\section*{RF breakdown with drift oscillation}

\textbf{Conventions.} Plates at $x=0$ and $x=d$ absorb electrons and emit none. The field along $x$ is uniform, $E(t)=E_0\cos\omega t$ with $E_0>0$ and $\omega=2\pi f$. Voltages are amplitudes, $V=E_0d$. The elementary charge $e$ and the mobility $\mu$ are positive, and $W=\mu E_0$ is the peak drift speed. The gas temperature is fixed, so the gas density is proportional to the pressure $p$. Ionization in the volume is the source of electrons. Space charge, attachment and recombination are left out of the model. A bar denotes a mean over one field period.

\subsection*{Problem 1. The surviving slab}

Electrons obey a momentum balance with constant collision frequency $\nu_m$. Find the amplitude $A$ of their drift oscillation and the oscillation centres that keep clear of both plates.

\textbf{Solution.} The mean velocity $v$ obeys
\begin{equation}
m\frac{dv}{dt}=-eE_0\cos\omega t-m\nu_m v .
\end{equation}
Its periodic solution is
\begin{equation}
v=-\frac{eE_0}{m}\,\frac{\nu_m\cos\omega t+\omega\sin\omega t}{\nu_m^2+\omega^2}.
\end{equation}
Integration with zero mean gives the displacement from the oscillation centre:
\begin{equation}
a(t)=-\frac{eE_0}{m\omega}\,\frac{\nu_m\sin\omega t-\omega\cos\omega t}{\nu_m^2+\omega^2}.
\end{equation}
Squaring and adding yields a constant,
\begin{equation}
a^2+\frac{v^2}{\omega^2}=\frac{e^2E_0^2}{m^2\omega^2(\nu_m^2+\omega^2)}=A^2 .
\end{equation}
At the extremes of $a$ the velocity vanishes, so $A$ is the amplitude. With $\mu=e/(m\nu_m)$ and $r=\omega/\nu_m$,
\begin{equation}
A=\frac{W}{\omega\sqrt{1+r^2}}\;\to\;\frac{W}{\omega}\qquad(r\to0).
\label{eq:A}
\end{equation}
The collisional form $A=W/\omega$ is used from here on.

An electron with centre $\xi$ sits at $x=\xi+a(t)$. Without diffusion it misses both plates if $A<\xi<d-A$. These centres fill a slab of width
\begin{equation}
w=d-2A=d-\frac{2W}{\omega}.
\label{eq:w}
\end{equation}
The slab exists if $W<\omega d/2=\pi f d$.

\subsection*{Problem 2. The Kihara condition}

Add diffusion with constant coefficient $D$ and an ionization frequency $\nu_i(t)$ that is uniform in space. Count an electron as lost as soon as it diffuses out of the slab (the slab closure). Find the threshold of growth. Then compare the closure with the full gap, where electrons are lost at the plates.

\textbf{Solution.} The electron density $n$ obeys
\begin{equation}
\frac{\partial n}{\partial t}+v(t)\frac{\partial n}{\partial x}=D\frac{\partial^2 n}{\partial x^2}+\nu_i(t)\,n .
\end{equation}
With $\xi=x-a(t)$ and $da/dt=v$ the drift term cancels:
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial \xi^2}+\nu_i(t)\,n .
\label{eq:diff}
\end{equation}
The closure sets $n=0$ at $\xi=A$ and $\xi=d-A$. The modes are
\begin{equation}
n_k=\sin\frac{k\pi(\xi-A)}{w}\,
\exp\!\left[\int_0^t\nu_i\,dt'-\frac{k^2\pi^2D}{w^2}t\right],\quad k=1,2,\dots
\end{equation}
The mode $k=1$ decays most slowly. Over one period $1/f$ it gains the factor
\begin{equation}
\exp\!\left[\frac1f\left(\bar\nu_i-\frac{\pi^2D}{w^2}\right)\right].
\end{equation}
The threshold is a factor of one:
\begin{equation}
\boxed{\;\bar\nu_i=\frac{\pi^2D}{(d-2W/\omega)^2}\;}
\label{eq:kihara}
\end{equation}

\emph{Comparison with the full gap.} In the coordinate $\xi$ the plates move, at $\xi=-a(t)$ and $\xi=d-a(t)$. The slab lies between them at all times. Let $n$ be the density in the full gap and $u$ a positive multiple of $n_1$ with $u\le n$ at the start. Both obey \eqref{eq:diff} inside the slab. At the slab edges $u=0\le n$. The maximum principle then gives $n\ge u$ at all later times. If the slab density grows, so does the density in the full gap. Hence $\bar\nu_i>\pi^2D/w^2$ is sufficient for growth in the full gap. Equation \eqref{eq:kihara} is the threshold of the slab closure.

\subsection*{Problem 3. The breakdown curve in closed form}

Let $\mu=\mu_1/p$ and $D=D_1/p$ with constant $\mu_1$, $D_1$. Let $\bar\nu_i=p\,g(y)$, where $y=E_0/p$ is the reduced field and $g$ increases with $y$. Solve \eqref{eq:kihara} for the pressure.

\textbf{Solution.} The drift speed depends on $y$ alone, $W=\mu_1y$. Define the fraction of the gap swept by the oscillation,
\begin{equation}
s=\frac{2W}{\omega d}=\frac{W}{\pi f d}=\frac{y}{y_c},\qquad y_c=\frac{\pi f d}{\mu_1}.
\end{equation}
Then $w=d(1-s)$, and \eqref{eq:kihara} reads
\begin{equation}
p\,g(y)=\frac{\pi^2D_1}{p\,d^2(1-s)^2}.
\end{equation}
The positive root is
\begin{equation}
p_b(y)=\frac{\pi}{d(1-s)}\sqrt{\frac{D_1}{g(y)}},\qquad E_0=y\,p_b(y),\qquad 0<s<1 .
\label{eq:curve}
\end{equation}
The parameter $y$ traces the whole curve. The slab density grows if $p>p_b(y)$ and decays if $p<p_b(y)$.

\subsection*{Problem 4. The turning point}

Plot $E_0$ upward against $p$. The curve turns back where $p_b$ has a minimum. Express the drift speed $W_t$ there through the logarithmic slope $\kappa=d\ln g/d\ln y$.

\textbf{Solution.} The logarithm of \eqref{eq:curve} has the derivative
\begin{equation}
\frac{d\ln p_b}{d\ln y}=-\frac{\kappa}{2}+\frac{s}{1-s}.
\label{eq:slope}
\end{equation}
The first term is the gain in ionization. The second is the narrowing of the slab. They balance at
\begin{equation}
s_t=\frac{\kappa}{\kappa+2},\qquad
\boxed{\;W_t=\pi f d\,\frac{\kappa}{\kappa+2}\;}
\label{eq:turn}
\end{equation}
with $\kappa$ taken at the turning point. Since $E_0=yp_b$,
\begin{equation}
\frac{d\ln E_0}{d\ln y}=1+\frac{d\ln p_b}{d\ln y},
\label{eq:field}
\end{equation}
which equals 1 at the turn. The field still rises while the pressure is stationary, so the tangent is vertical.

For finite $\kappa$ the turn comes before the slab closes, $W_t<\pi f d$. The value $W_t=\pi f d$ is the limit $\kappa\to\infty$ of steep ionization. At $W=\pi f d$ itself the slab width is zero and the loss in \eqref{eq:kihara} diverges.

The minimum of $E_0$ is a different point. Setting \eqref{eq:field} to zero gives
\begin{equation}
\kappa(1-s)=2,
\label{eq:min}
\end{equation}
whereas the turn has $\kappa(1-s)=2s$.

\subsection*{Problem 5. Ionization averaged over the period}

Let ionization follow the instantaneous field,
\begin{equation}
\nu_i(t)=p\,G\exp\!\left(-\frac{Bp}{|E(t)|}\right),
\end{equation}
with constants $G$, $B$. Find $g$ and $\kappa$, and show that the curve has one turning point.

\textbf{Solution.} Put $\beta=B/y$. The four quarters of a period contribute equally:
\begin{equation}
g=\frac{2G}{\pi}J(\beta),\qquad J(\beta)=\int_0^{\pi/2}e^{-\beta/\cos\theta}\,d\theta .
\label{eq:g}
\end{equation}
The substitution $1/\cos\theta=\cosh u$ has $d\theta=du/\cosh u$, so
\begin{equation}
J=\int_0^\infty\frac{e^{-\beta\cosh u}}{\cosh u}\,du,\qquad
\frac{dJ}{d\beta}=-\int_0^\infty e^{-\beta\cosh u}\,du=-K_0(\beta),
\end{equation}
with $K_0$ the modified Bessel function. Because $d\ln y=-d\ln\beta$,
\begin{equation}
\kappa=\frac{\beta K_0(\beta)}{J(\beta)} .
\label{eq:kappa}
\end{equation}

\emph{One turning point.} With $K_0'=-K_1$,
\begin{equation}
\frac{d\ln\kappa}{d\beta}=\frac1\beta-\frac{K_1}{K_0}+\frac{K_0}{J}.
\end{equation}
The last term exceeds 1, since $\cosh u>1$ for $u>0$. To bound $K_1/K_0$, integrate the derivative of $\tanh(u/2)\,e^{-\beta\cosh u}$ from 0 to $\infty$. The boundary terms vanish, and $\tanh(u/2)\sinh u=\cosh u-1$, so
\begin{equation}
\beta(K_1-K_0)=\frac12\int_0^\infty\frac{e^{-\beta\cosh u}}{\cosh^2(u/2)}\,du<\frac{K_0}{2}.
\label{eq:bound}
\end{equation}
Thus $K_1/K_0<1+1/(2\beta)$ and $d\ln\kappa/d\beta>1/(2\beta)>0$. So $\kappa$ falls as $y$ rises.

It starts from infinity at $y\to0$, because $\kappa>\beta$. Meanwhile $s/(1-s)$ rises from zero to infinity between $y=0$ and $y=y_c$. The slope \eqref{eq:slope} therefore changes sign once, from minus to plus. The curve has one turning point, and each $p$ above the turning pressure has two threshold fields.

Also $\kappa(1-s)$ falls with $y$. It equals 2 at the field minimum and $2s<2$ at the turn. The field minimum therefore lies at the smaller $y$.

\subsection*{Problem 6. Drift speed from breakdown data}

Within the slab closure, find $W$ (a) from one turning point and (b) from two gaps $d_1\ne d_2$ at the same $f$ and $y$, without knowledge of $\kappa$.

\textbf{Solution.} (a) Equation \eqref{eq:turn} gives $W_t$ once $\kappa$ is known. Taking $\pi f d$ for the drift speed overstates it by the factor
\begin{equation}
\frac{\pi f d}{W_t}=1+\frac2\kappa .
\end{equation}

(b) At equal $y$ and $f$ both gaps share $g$, $D_1$ and $A=W/\omega$. From \eqref{eq:curve} the product $p_b(d-2A)$ is the same for both:
\begin{equation}
p_1(d_1-2A)=p_2(d_2-2A).
\end{equation}
Solving for $A$ and using $W=\omega A$,
\begin{equation}
W=\pi f\,\frac{p_1d_1-p_2d_2}{p_1-p_2}.
\label{eq:twogap}
\end{equation}
The condition of equal $y$ is $V_1/(p_1d_1)=V_2/(p_2d_2)$.

\subsection*{Problem 7. A nitrogen gap at radio frequency}

A nitrogen gap has $d=1$ cm and $f=13.56$ MHz. Represent the gas by a model with assumed coefficients
\begin{equation}
\begin{aligned}
\mu_1&=4000\ \mathrm{m^2\,Pa\,V^{-1}\,s^{-1}}, & D_1&=12000\ \mathrm{m^2\,Pa\,s^{-1}},\\
G&=4000\ \mathrm{Pa^{-1}\,ms^{-1}}, & B&=250\ \mathrm{V\,m^{-1}\,Pa^{-1}}.
\end{aligned}
\end{equation}
Locate the turning point and the voltage minimum. Find the growth window at $p=800$ Pa. Recover the drift speed with the help of a second gap of 2 cm.

\textbf{Solution.} \emph{Scales.} The gap and the frequency fix the speed at which the slab closes:
\begin{equation}
\pi f d=426\ \mathrm{km\,s^{-1}} .
\end{equation}
The remaining results depend on the assumed coefficients and belong to the model gas. They give $y_c=106$ V\,m$^{-1}$\,Pa$^{-1}$ and $\beta_c=B/y_c=2.35$.

\emph{Turning point.} With $\beta=\beta_c/s$ and \eqref{eq:kappa}, condition \eqref{eq:turn} becomes
\begin{equation}
(1-s)\,\kappa(\beta_c/s)=2s .
\end{equation}
Its root is $s_t=0.663$, with $\kappa=3.93$. Equations \eqref{eq:g} and \eqref{eq:curve} then give the pressure. The voltage minimum follows from \eqref{eq:min} in the same way.

\emph{Growth window.} At $p=800$ Pa the equation $p_b(y)=p$ has one root on each side of the turn. The four points are:

\begin{center}
\begin{tabular}{lcccc}
point & $s$ & $p$ (Pa) & $V$ (V) & $W$ (km/s)\\ \hline
voltage minimum & 0.563 & 538 & 322 & 240\\
turning point & 0.663 & 493 & 348 & 282\\
lower threshold & 0.437 & 800 & 373 & 186\\
upper threshold & 0.871 & 800 & 742 & 371
\end{tabular}
\end{center}

At 800 Pa the slab density grows for amplitudes between 373 V and 742 V. By the comparison in Problem 2, the density in the full gap grows there too.

The threshold pressure $p_b$ of the slab closure is plotted against the swept fraction $s$ for the model gas, with $d=1$ cm and $f=13.56$ MHz held fixed. It falls to its minimum at the turning point $s_t=0.663$ and rises again as the slab narrows. The horizontal line at 800 Pa lies above the curve between $s=0.437$ and $s=0.871$, which is the growth window.

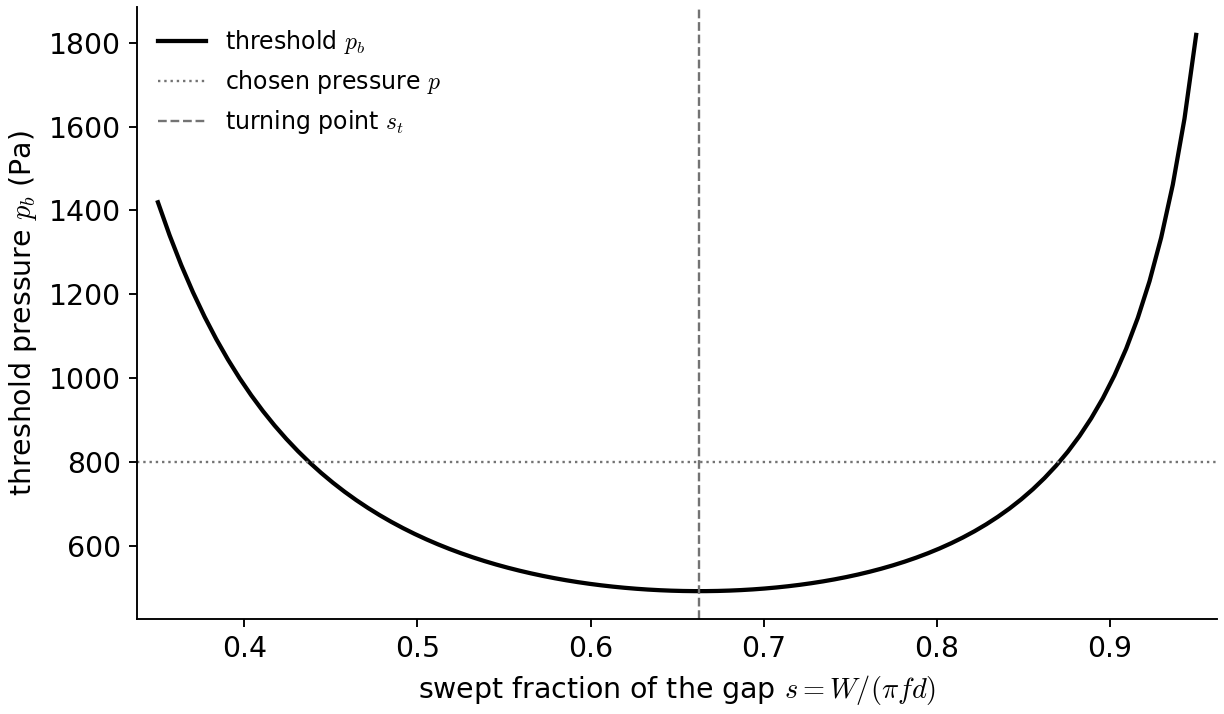

\emph{Drift speed.} The turning point has $W_t=282$ km/s. Reading it as $\pi f d$ would overstate it by the factor 1.51. At the same $y$ the gap of 2 cm has its threshold at 124 Pa. Equation \eqref{eq:twogap} with this pressure and the turning pressure of the first gap returns
\begin{equation}
W=282\ \mathrm{km\,s^{-1}},
\end{equation}
in agreement with $W_t$.

\emph{Premises at the turn.} The ratio $r=\omega m\mu_1/(ep)$ is 0.00393. By \eqref{eq:A} inertia lowers the amplitude by the relative amount $1-1/\sqrt{1+r^2}=7.7 \times 10^{-6}$. The diffusion loss of the slab over one period has the exponent
\begin{equation}
\frac{\pi^2D}{w^2f}=1.56 .
\end{equation}
It exceeds one, so electrons diffuse over distances comparable with the slab width within a period. The computed curve is thus the threshold of the slab closure and a sufficient condition for growth in the full gap. The full gap's lowest pressure for growth is at most 493 Pa in this model.